# Which change empties fewer tin-oxo neighbourhoods?

**Model.** I treat the neighbourhood of one tin-oxo cluster as a cube of edge $w=$ 2 nm, with EUV light entering normal to one face. The dose at that face is $D=$ 300 J/m² and the wavelength is $\lambda=$ 13.5 nm. I assume an absorption coefficient $\alpha=$ 0.015 nm⁻¹ and a mean yield $m=$ 2 activating electrons per absorbed photon. The probabilities below therefore belong to this model.

My conventions:

- Incident photons are Poisson distributed and are absorbed independently, so the absorbed number is also Poisson, with mean $N$.
- Each absorbed photon independently gives a Poisson number of activating electrons, with mean $m$, inside the cube.
- Electrons from photons absorbed outside the cube are not counted.
- A void means that the cube has no activation at all.

**Question.** Starting from this state, how does the void probability respond if I

- **A.** raise the dose by a factor $r=$ 1.2;
- **B.** raise the electron yield $m$ by the same factor instead;
- **C.** let the yield grow without limit;
- **D.** double the photon energy at fixed dose, with $\alpha$ held fixed and $m$ taken as proportional to photon energy?

## The result I need

If exactly $n$ photons are absorbed, all of them fail to activate with probability $(e^{-m})^n$. Averaging over $n$ gives

$$
P_0=\sum_{n=0}^{\infty}e^{-N}\frac{N^n}{n!}\,e^{-nm}
=\exp\left[-N\left(1-e^{-m}\right)\right].
$$

I write $P_0=e^{-S}$ with $S=N(1-e^{-m})$. This $S$ is the mean number of photons that give at least one activating electron. Electrons from one photon arrive as a cluster, and the whole cluster counts once towards avoiding a void.

## Prediction by reasoning

**A: down.** $N$ is proportional to dose, so $S\to rS$ and $P_0\to P_0^{\,r}$.

**B: down, but by less than in A.** Extra yield helps only through photons that would otherwise have given no activating electron, a fraction $e^{-m}$. The function $1-e^{-m}$ is zero at $m=0$ and strictly concave, so for $r>1$

$$
1-e^{-rm}<r\left(1-e^{-m}\right).
$$

For a small change, the relative response of $S$ is

$$
\frac{m}{S}\frac{\partial S}{\partial m}=\frac{m}{e^m-1},
$$

which is 0.313 here, against 1 for the dose.

**C: down to a floor.** As $m\to\infty$, every absorbed photon activates the cube, but the cube may still absorb no photon. Hence $P_0\to e^{-N}$, and for finite $m$ and $N>0$ the void probability stays above this value.

**D: up.** The same energy arrives in half as many photons, so $N\to N/2$ and $m\to 2m$. The mean electron number $Nm$ is unchanged, but the electrons come in fewer, larger clusters:

$$
S_D=\frac N2\left(1-e^{-2m}\right)=\frac{1+e^{-m}}2\,S<S.
$$

## Calculation

The photon fluence is $D\lambda/(hc)=$ 20.4 nm⁻². The absorbed mean follows from the cube's area and its absorbed fraction:

$$
N=\frac{D\lambda}{hc}\,w^2\left(1-e^{-\alpha w}\right).
$$

This gives $N=$ 2.41 and $S=$ 2.08. The last column divides each void probability by its starting value.

| Case | $N$ | $m$ | $P_0$ | Ratio to start |
|---|---:|---:|---:|---:|
| Start | 2.41 | 2 | 0.124 | 1 |
| A: more dose | 2.89 | 2 | 0.0820 | 0.659 |
| B: more yield | 2.41 | 2.40 | 0.112 | 0.898 |
| C: unlimited yield | 2.41 | $\infty$ | 0.0898 | 0.722 |
| D: doubled photon energy | 1.21 | 4 | 0.306 | 2.46 |

The signs agree with the predictions. Case A even ends below the floor of case C: this dose increase achieves what no increase in yield can.

Raising the dose carries the void probability through the floor $e^{-N}$ of the starting dose, while raising the yield only brings it closer to that floor. The curves show $P_0$ against the factor applied to one of the two, with the other kept at its starting value, $D=$ 300 J/m² or $m=$ 2. The cube edge $w=$ 2 nm, the wavelength $\lambda=$ 13.5 nm and $\alpha=$ 0.015 nm⁻¹ are held fixed.

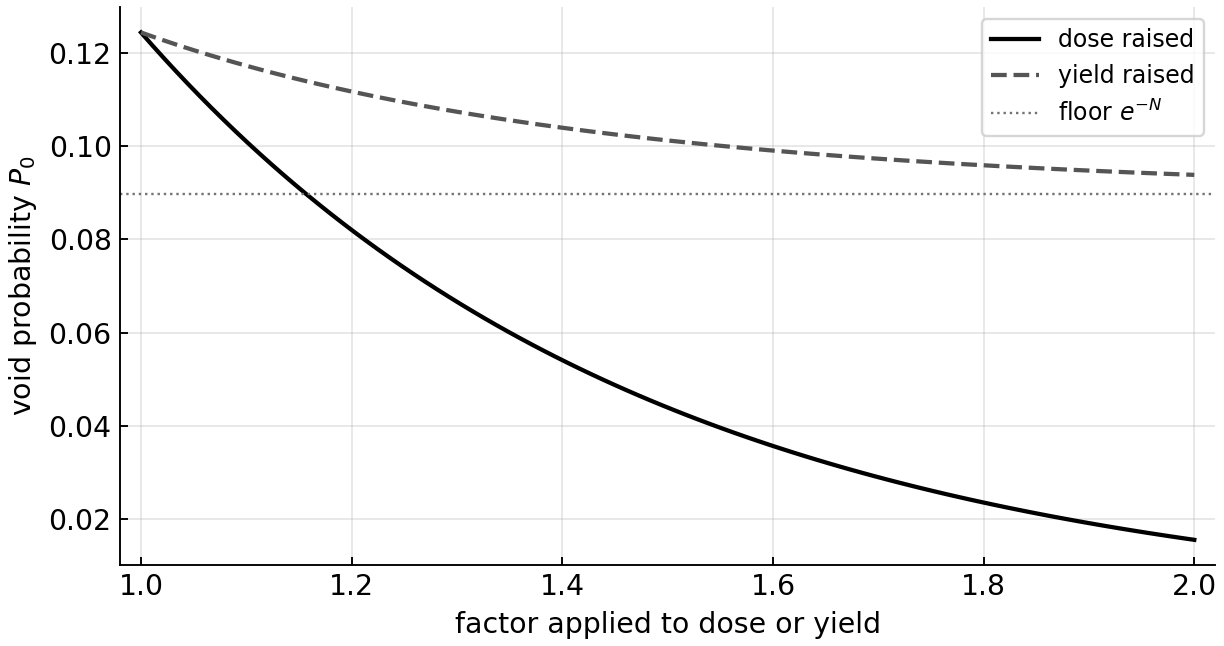

## When can yield replace dose?

To match a dose factor $q$ by changing the yield to $m'$ at the original dose, I need

$$
1-e^{-m'}=q\left(1-e^{-m}\right),
\qquad
m'=-\ln\left[1-q\left(1-e^{-m}\right)\right].
$$

A finite solution requires

$$
q<\frac1{1-e^{-m}},
$$

and the right-hand side is 1.16 here. For $q=$ 1.1 the match exists, but it needs $m'=$ 3.02, a yield factor of 1.51. The factor $r=$ 1.2 lies beyond the limit, which is why A passes below C.

My answer is therefore: more dose lowers the void probability most, more yield lowers it towards $e^{-N}$, and packing the same dose into fewer, more energetic photons raises it.